# Shear correction to the bending of low-aspect-ratio resist lines

A resist line stands between two rinse-filled trenches. If the liquid pressures in the trenches differ by $p$, the line is pushed toward the side of lower pressure. Its top moves sideways for two reasons: the line bends, and its horizontal layers slide over one another in shear. The aim is the ratio of the two contributions at the top of the line,

$$R=\frac{w_s(H)}{w_b(H)},$$

where $w_b$ is the bending part and $w_s$ the shear part of the deflection, and $H$ is the height of the line.

Cover the text below each **Predict** prompt, write down your answer, and then read on.

## 1. Premises and conventions

**Axes.** The coordinate $z$ runs upward from the substrate ($z=0$) to the top ($z=H$). The coordinate $x$ runs across the width, from $-W/2$ to $W/2$. The line extends along $y$. Forces, moments and stiffnesses are all taken per unit length along $y$.

**Premises.**

1. The resist is homogeneous, isotropic and linearly elastic, with Young's modulus $E$, Poisson's ratio $\nu$ and shear modulus $G=E/[2(1+\nu)]$. Displacements and rotations are small.
2. The cross-section is a rectangle. The line is in plane strain: nothing depends on $y$, and the strain $\varepsilon_{yy}$ is zero.
3. The base is clamped to a rigid substrate, and the top carries no sideways force and no moment.
4. The pressure difference $p$ is uniform over the full height and does not change as the line deflects. It pushes toward $+x$.
5. Timoshenko's beam description holds. A horizontal section has a sideways displacement $w(z)$ and a rotation $\varphi(z)$, and its vertical displacement is $u_z=-x\,\varphi(z)$. The stress $\sigma_{xx}$ is set to zero in the relation between $\sigma_{zz}$ and $\varepsilon_{zz}$.
6. The shear factor $k$ is fixed by equal energy: the beam description must store the same shear energy as the shear stress that follows from equilibrium.

The pressure common to both trenches loads the line symmetrically about $x=0$. By linearity and mirror symmetry it gives no sideways displacement, so it is dropped. What remains is the pressure $p$ on the face $x=-W/2$ and no load on the face $x=W/2$. Neither face carries a shear traction.

## 2. Shear force and bending moment

Define the shear force and the moment on a horizontal section by

$$V=\int_{-W/2}^{W/2}\sigma_{xz}\,dx,\qquad M=-\int_{-W/2}^{W/2}x\,\sigma_{zz}\,dx .$$

With this sign, a positive $M$ stretches the loaded side $x<0$ and compresses the other side.

**Predict.** Where is the shear force largest, and how does it depend on $z$?

Consider the part of the line above height $z$. The pressure pushes it toward $+x$ with the force $p(H-z)$. The part below must hold it back with the same force, so

$$V(z)=p\,(H-z).$$

The shear force is largest at the base and falls linearly to zero at the top.

For the moment, start from local equilibrium in the vertical direction without body forces:

$$\frac{\partial\sigma_{zz}}{\partial z}+\frac{\partial\sigma_{xz}}{\partial x}=0 .$$

Multiply by $-x$ and integrate across the width. The first term gives $M'$, where a prime means $d/dz$. The second is integrated by parts:

$$-\int x\,\frac{\partial\sigma_{xz}}{\partial x}\,dx=-\Big[x\,\sigma_{xz}\Big]_{-W/2}^{W/2}+\int\sigma_{xz}\,dx=V .$$

The bracket vanishes because the faces carry no shear traction. Hence $M'=-V$. With $M(H)=0$,

$$M(z)=\int_z^H p\,(H-t)\,dt=\frac{p\,(H-z)^2}{2}.$$

Both $V$ and $M$ follow from equilibrium alone. No elastic constant has entered, so adding shear flexibility will leave them unchanged.

## 3. Bending stiffness in plane strain

**Predict.** The line cannot contract or expand along $y$. Does this make it stiffer or softer in bending than a strip that is free to do so?

Set $\sigma_{xx}=0$ by premise 5. The condition $\varepsilon_{yy}=0$ then reads

$$0=\frac{\sigma_{yy}-\nu\,\sigma_{zz}}{E}\quad\Rightarrow\quad \sigma_{yy}=\nu\,\sigma_{zz}.$$

Insert this in the vertical strain:

$$\varepsilon_{zz}=\frac{\sigma_{zz}-\nu\,\sigma_{yy}}{E}=\frac{1-\nu^2}{E}\,\sigma_{zz}.$$

The effective modulus is therefore $E/(1-\nu^2)$. For nonzero $\nu$ it is larger than $E$: the constraint stiffens the line.

The vertical displacement $u_z=-x\varphi$ gives $\varepsilon_{zz}=-x\varphi'$, and so

$$\sigma_{zz}=-\frac{E}{1-\nu^2}\,x\,\varphi'.$$

Put this into the definition of $M$ and use $\int_{-W/2}^{W/2}x^2\,dx=W^3/12$:

$$M=D\,\varphi',\qquad D=\frac{E\,W^3}{12\,(1-\nu^2)}.$$

Eliminating $\varphi'$ gives the bending stress in terms of the moment, which the next step needs:

$$\sigma_{zz}=-\frac{12\,M\,x}{W^3}.$$

## 4. The shear factor

The beam description assigns one shear strain to each section,

$$\gamma=\frac{\partial u_x}{\partial z}+\frac{\partial u_z}{\partial x}=w'-\varphi .$$

The shear stress, however, must vanish at both faces, so it cannot be uniform across a section that carries a nonzero $V$. The factor $k$ in

$$V=k\,G\,W\,\gamma$$

accounts for this.

**Predict.** What shape does the shear stress take between the two faces?

Return to vertical equilibrium and insert the linear bending stress, with $M'=-V$:

$$\frac{\partial\sigma_{xz}}{\partial x}=-\frac{\partial\sigma_{zz}}{\partial z}=\frac{12\,x\,M'}{W^3}=-\frac{12\,V\,x}{W^3}.$$

Integrate in $x$ and choose the constant so that the stress vanishes at $x=\pm W/2$:

$$\sigma_{xz}=\frac{3V}{2W}\left(1-\frac{4x^2}{W^2}\right).$$

The profile is a parabola with its peak at mid-width. Its integral across the width is $V$, as it must be.

**Predict.** For a given $V$, does the parabola store more or less shear energy than a uniform stress $V/W$?

The energy density in shear is $\sigma_{xz}^2/(2G)$. Integrated across the width, it gives the energy per unit height

$$\int_{-W/2}^{W/2}\frac{\sigma_{xz}^2}{2G}\,dx=\frac{1}{2G}\,\frac{9V^2}{4W^2}\int_{-W/2}^{W/2}\left(1-\frac{4x^2}{W^2}\right)^2dx .$$

With $x=Wu/2$, the last integral becomes

$$\frac{W}{2}\int_{-1}^{1}(1-u^2)^2\,du=\frac{W}{2}\cdot\frac{16}{15}=\frac{8W}{15}.$$

The energy per unit height is thus

$$\frac{6}{5}\,\frac{V^2}{2GW}.$$

A uniform stress would store $V^2/(2GW)$, so the parabola stores more, by the factor $6/5$.

In the beam description the same energy is

$$\frac{1}{2}V\gamma=\frac{V^2}{2\,k\,G\,W}.$$

Equating the two, as premise 6 requires, gives

$$k=\frac{5}{6}.$$

## 5. Deflection of the line

The two stiffness relations are now

$$\varphi'=\frac{M}{D},\qquad w'=\varphi+\frac{V}{kGW}.$$

The second one separates the slope into a rotation, caused by bending, and a shear strain. The clamped base requires $\varphi(0)=0$ and $w(0)=0$.

**Predict.** Must the slope $w'$ vanish at the base too?

It does not vanish. The clamp stops the rotation of the section, but the shear strain there is $V(0)/(kGW)=pH/(kGW)$, and this is the slope at the base.

**Rotation.** Integrate $M/D$ from the base:

$$\varphi(z)=\int_0^z\frac{p\,(H-t)^2}{2D}\,dt=\frac{p}{6D}\left[H^3-(H-z)^3\right].$$

**Bending part.** Integrate the rotation:

$$w_b(z)=\int_0^z\varphi(t)\,dt=\frac{p}{6D}\left[H^3z+\frac{(H-z)^4-H^4}{4}\right].$$

Expand the fourth power. The terms in $H^3z$ cancel, which leaves

$$w_b(z)=\frac{p\,z^2\,(6H^2-4Hz+z^2)}{24\,D}.$$

**Shear part.** Integrate the shear strain:

$$w_s(z)=\int_0^z\frac{p\,(H-t)}{kGW}\,dt=\frac{p}{kGW}\left(Hz-\frac{z^2}{2}\right).$$

The full deflection is $w=w_b+w_s$. At the top,

$$w_b(H)=\frac{p\,H^4}{8D},\qquad w_s(H)=\frac{p\,H^2}{2\,k\,G\,W}.$$

## 6. The ratio

**Predict.** Which of $p$, $E$, $\nu$, $W$ and $H$ will survive in $R$?

Divide the two tip deflections:

$$R=\frac{w_s(H)}{w_b(H)}=\frac{4D}{k\,G\,W\,H^2}.$$

The pressure has cancelled. Next, form the ratio of the stiffnesses:

$$\frac{D}{GW}=\frac{E\,W^3}{12(1-\nu^2)}\cdot\frac{2(1+\nu)}{E\,W}=\frac{W^2}{6\,(1-\nu)} .$$

Here $1-\nu^2=(1-\nu)(1+\nu)$ was used. Young's modulus has cancelled as well. Thus

$$R=\frac{2}{3k\,(1-\nu)}\left(\frac{W}{H}\right)^2,$$

and with $k=5/6$

$$\boxed{\,R=\frac{4}{5\,(1-\nu)}\left(\frac{W}{H}\right)^2\,}$$

Poisson's ratio and the aspect ratio $A=H/W$ decide the correction. Doubling $A$ at fixed $\nu$ reduces $R$ to one quarter. Raising $\nu$ from 0 to 1/2 at fixed $A$ doubles $R$.

The ratio $R$ at the top of the line is plotted against the aspect ratio $A$, with $\nu$ held at 0, 1/4 and 1/2 in turn. Each curve falls steeply for squat lines and flattens for tall ones. A larger Poisson's ratio raises the whole curve, and the gap between the curves narrows as $A$ grows.

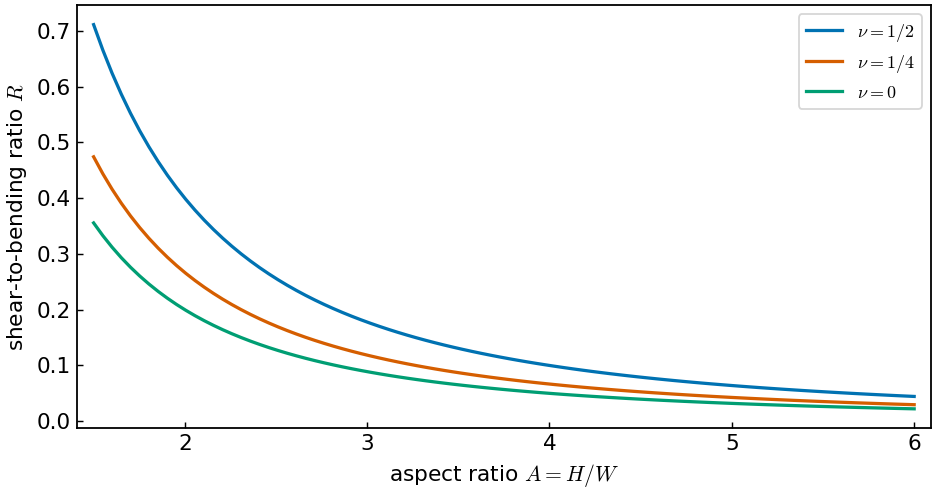

## 7. A second route to the tip deflection

The unit-load theorem applies to a linearly elastic structure on rigid supports. It states that the displacement at a point is found by pairing the internal forces of the real load with those of a unit force applied at that point.

**Predict.** What shear force and moment does a unit sideways force at the top produce at height $z$?

The shear force is 1 at every height, and the moment is $H-z$. The theorem then gives

$$w(H)=\int_0^H\frac{M(z)\,(H-z)}{D}\,dz+\int_0^H\frac{V(z)}{kGW}\,dz .$$

The first integral is

$$\frac{p}{2D}\int_0^H(H-z)^3\,dz=\frac{pH^4}{8D},$$

and the second is

$$\frac{p}{kGW}\int_0^H(H-z)\,dz=\frac{pH^2}{2kGW}.$$

Both agree with the direct integration. This route needs neither the rotation nor the profile of the deflection, so it checks both integrations of Section 5.

## 8. Consequences to work out

**Predict 1: plane strain or plane stress?** Suppose the strip were free to deform along $y$, so that $\sigma_{yy}=0$. Would $R$ rise or fall?

The bending stiffness would become $EW^3/12$, while $G$ and $k$ would stay as they are. The ratio would then be

$$R_{\text{free}}=\frac{4(1+\nu)}{5}\left(\frac{W}{H}\right)^2=(1-\nu^2)\,R .$$

For nonzero $\nu$ it is smaller than $R$. The constraint along $y$ reduces the bending deflection but leaves the shear deflection unchanged, so it increases the share of shear.

**Predict 2: lower down the line.** Is the ratio $w_s/w_b$ at mid-height larger or smaller than at the top?

Write $s=z/H$ and divide the two profiles of Section 5:

$$\frac{w_s}{w_b}=R\,\frac{3\,(2-s)}{s\,(6-4s+s^2)} .$$

At $s=1$ the fraction equals 1, as required. At $s=1/2$ it equals $36/17$, so the ratio at mid-height is more than twice that at the top. The numerator falls with $s$. The denominator rises, because its derivative $6-8s+3s^2$ has the negative discriminant $64-72$ and is therefore positive. Hence the ratio falls steadily from base to top. Near the base the shear part grows as $z$ and the bending part as $z^2$, so shear dominates there for any aspect ratio.

**Predict 3: another load.** Replace the pressure by a sideways force $P$ per unit length at the top. Does the coefficient $4/5$ survive?

Now $V=P$ and $M=P(H-z)$. The unit-load theorem gives the bending part $PH^3/(3D)$ and the shear part $PH/(kGW)$. Their ratio is

$$\frac{3D}{kGWH^2}=\frac{3}{4}R=\frac{3}{5\,(1-\nu)}\left(\frac{W}{H}\right)^2 .$$

The coefficient belongs to the load. Moving the load to the top lengthens its lever arm and favours bending.

**Predict 4: pressure for a set deflection.** A designer asks which pressure moves the top by a chosen distance $g$. Does a bending-only formula give too high or too low a value?

The total tip deflection is $(1+R)\,pH^4/(8D)$. Setting it equal to $g$ gives

$$p_g=\frac{8D\,g}{H^4\,(1+R)} .$$

The bending-only formula lacks the factor $1+R$ and gives a pressure that is too high. Within the model, a line judged by bending alone appears stiffer than it is.

**Predict 5: modulus from a deflection.** A modulus is extracted from a tip deflection at known $p$, $\nu$, $W$ and $H$, with the bending-only formula. What does the formula return?

Both parts of the deflection scale as $1/E$ at fixed $\nu$. The formula assigns the larger deflection $(1+R)\,w_b(H)$ to bending and returns $E/(1+R)$. Multiplying the result by $1+R$ restores $E$.

**Predict 6: a tolerance on the correction.** From which aspect ratio on does the shear fraction stay at or below a chosen value $r$?

Solve $R\le r$ for $A=H/W$:

$$A\ge\sqrt{\frac{4}{5\,(1-\nu)\,r}} .$$

Reducing the tolerance $r$ to one quarter doubles the required aspect ratio.

## 9. Numerical illustration: an ArF resist line

Take a model ArF resist line of aspect ratio 2.5 and width 40 nm, so that its height is 100 nm. Its Poisson's ratio is assumed to be 0.35, its Young's modulus is assumed to be 2 GPa, and the pressure difference is assumed to be 1 MPa.

**Predict.** Before reading the table, estimate $R$ from the boxed formula. Which of the assumed values do you need?

Poisson's ratio suffices, together with the aspect ratio. The modulus and the pressure enter the deflections themselves.

| Quantity | Formula | Value |
|---|---|---|
| Bending part at the top | $pH^4/(8D)$ | 1.03 nm |
| Shear part at the top | $3pH^2/(5GW)$ | 0.203 nm |
| Total at the top | $w_b(H)+w_s(H)$ | 1.23 nm |
| Shear fraction $R$ | $4/[5(1-\nu)A^2]$ | 0.197 |

Shear adds 19.7 % to the bending deflection of this model line. For a set tip deflection, the required pressure is lower than the bending-only value by 16.5 %. The section rotation is largest at the top, where it equals $pH^3/(6D)$, here 0.0137 rad. This is less than one twentieth of a radian, in keeping with the premise of small rotations.